Appendix A. Void-free closure and the seam in a re-entrant tungsten gap

A.1 Geometry and conventions

A wordline gap is filled with tungsten by atomic layer deposition. The gap is uniform along the line and symmetric about its midplane. Depth z runs from the opening, z = 0 (top), to the closed end, z = H (bottom, called the floor), and s = z/H. The width is w(s), and g(s) is the film thickness added to one wall per cycle. Subscripts t and b denote top and bottom. The cycle count n is treated as continuous.

Four premises define the model.

• Both w and g are linear in s: w = w_t + (w_b − w_t)s and g = g_t + (g_b − g_t)s, with g_t > 0.
• g does not change with time at any depth that is still open to the reactants. Nitrogen inhibition enters through g_t < g_b.
• Squares of the surface slope are dropped, so each wall surface moves horizontally by g(s) per cycle.
• The floor film has a flat front that rises by g_b per cycle.

A void is empty space cut off from the opening. A seam is the surface on which films from opposite walls meet, whether or not bonds later form across it. Its length L is measured along z.

The model gap has w_t = 20 nm, w_b = 23 nm and H = 150 nm. The growth per cycle is assumed to be g_b = 0.10 nm at the bottom and g_t = 0.07 nm at the inhibited top. All results below belong to this model.

A.2 A wrong attempt

The following argument is wrong and ends in a wrong seam length.

(W1) Two walls approach each other, each moving by g per cycle, so they close the gap at depth s after N(s) = w(s)/(2·g(s)) cycles.

(W2) Here N falls from 143 at the top to 115 at the bottom, so no depth is sealed off from above.

(W3) Every depth therefore stays open to the reactants until it is full, and no void remains.

(W4) A gap without a void has no surface on which opposite films meet.

(W5) Hence L = 0. Wrong.

A.3 The symptom

Apply the same argument to a gap with parallel walls, uniform width w < 2H and uniform growth g. Then N = w/(2·g) at every depth, no depth closes before a deeper one, and (W4) again gives L = 0.

But at cycle w/(2·g) each wall carries a film of thickness w/2, and the two films touch at the midplane. The floor film is then also w/2 thick. Opposite films have met at every depth above it, so L = H − w/2. For w = 20 nm and H = 150 nm this is 140 nm, in contradiction to L = 0.

A.4 The faulty line

The faulty line is (W4). Lines (W1) to (W3) concern the order in which depths close. That order decides whether empty space is trapped. A seam depends on a different question: which films reach the midplane first, those from the two walls or the one from the floor. Closing from the bottom upwards changes the time at which opposite walls meet, but it does not prevent their meeting.

A.5 The mended derivation

Step 1: two arrival times. The wall films reach the midplane at depth s after

N(s) = w(s)/(2·g(s))   (A1)

cycles. The floor film reaches that depth after

F(s) = H(1 − s)/g_b   (A2)

cycles. The depth is full at the earlier of the two, T(s) = min[N(s), F(s)].

Step 2: the void criterion. Differentiating (A1) with the linear profiles gives

dN/ds = (w_b g_t − w_t g_b)/(2·g²).   (A3)

The numerator does not depend on s, so N is monotonic. It never increases with depth if

w_b/w_t ≤ g_b/g_t.   (A4)

F decreases with depth as well. Under (A4), T therefore never increases with depth, and no depth is sealed before it is full.

Conversely, suppose that (A4) is violated and N(0) < F(0). Then T = N just below the opening, and T increases with depth there. The opening closes first and traps a void. For N(0) < F(0), condition (A4) is thus both sufficient and necessary.

Step 3: the seam criterion. In Steps 3 and 4 let (A4) hold, so that every depth stays open until it is full. Opposite films then meet at depth s if N(s) < F(s). A fill without a seam requires instead

w(s)/(2·g(s)) ≥ H(1 − s)/g_b at every s between 0 and 1.   (A5)

This differs from (A4): it contains the depth H, which (A4) does not.

At half depth,

F(½) − N(½) = [H(g_t + g_b) − g_b(w_t + w_b)] / [2·g_b(g_t + g_b)].   (A6)

If H ≥ w_t + w_b, the right-hand side is positive for every g_t > 0. The walls then meet at half depth before the floor film arrives, and within these premises no strength of top inhibition that satisfies (A4) removes the seam.

Step 4: the seam length. Multiplying F − N by the positive factor 2·g_b g(s) gives

2·H(1 − s)g(s) − g_b w(s) = C − Bs − As²,   (A7)

with

A = 2·H(g_b − g_t),
B = g_b(w_b − w_t) + 2·H(2·g_t − g_b),
C = 2·H g_t − g_b w_t.

For g_b > g_t and C > 0, the expression is positive at s = 0, equals −g_b w_b < 0 at s = 1, and is concave. It therefore has one zero between 0 and 1,

s* = [−B + √(B² + 4AC)]/(2·A).   (A8)

Opposite films meet for 0 ≤ s < s*, and the floor film fills the rest. Hence

L = H s*.   (A9)

A.6 Size of the error in the tungsten gap

The void criterion is met: w_b/w_t = 1.15 lies below g_b/g_t = 1.43. With w_b/w_t unchanged, the largest top growth per cycle that satisfies (A4) is g_b w_t/w_b = 0.0870 nm. Without inhibition, g_t = g_b, the ratio g_b/g_t would be 1 and the re-entrant gap would trap a void.

The seam is nevertheless present. Equation (A8) gives s* = 0.922, and therefore:

Seam length, wrong attempt: L = 0
Seam length, mended derivation: 138 nm
Part filled by the floor film: 11.7 nm

The error is the whole seam, 92.2 % of the gap depth. Opposite walls first meet at the lower end of the seam, after 117 cycles. The meeting line then moves upwards and reaches the opening after 143 cycles. No void forms during this motion, and the seam is what the moving line leaves behind.

The wall films reach the midplane before the floor film at every depth above the crossing of N and F, and only below it does the floor film arrive first. Both arrival times are plotted on a logarithmic scale against the depth z = Hs for the model gap, with w_t = 20 nm, w_b = 23 nm, H = 150 nm, g_t = 0.07 nm and g_b = 0.10 nm. N falls with depth, so no void is trapped, yet it lies below F from the opening down to z = 138 nm, and this stretch is the seam.

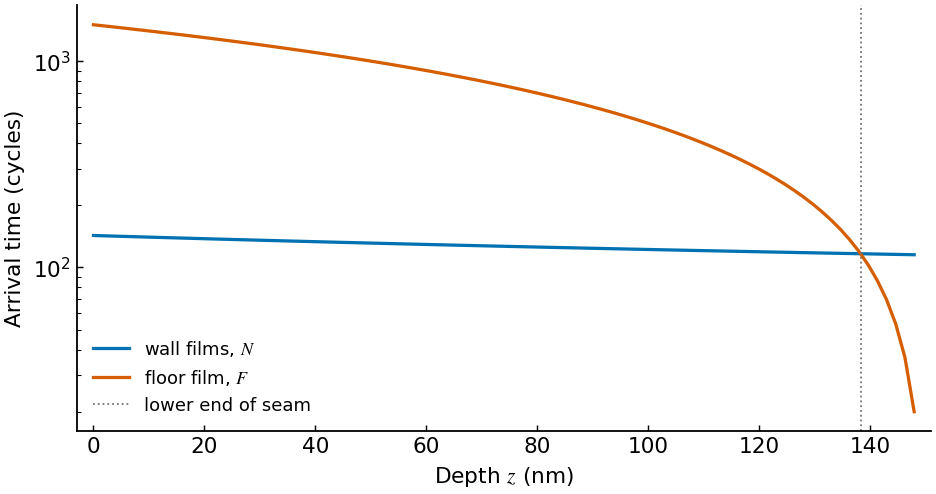

The small-slope premise can be checked with the same numbers. A surface of slope u′ relative to the midplane that grows by g along its normal moves horizontally by g√(1 + u′²). In the model u′ = [(w_b − w_t)/2 − n(g_b − g_t)]/H, whose magnitude up to closure of the opening is at most 0.0186. The relative correction to the horizontal growth is at most u′²/2, which reaches 1.72 × 10⁻⁴ at closure of the opening.

Condition (A4) thus certifies that this fill has no void, while (A5) fails and a seam of 138 nm remains.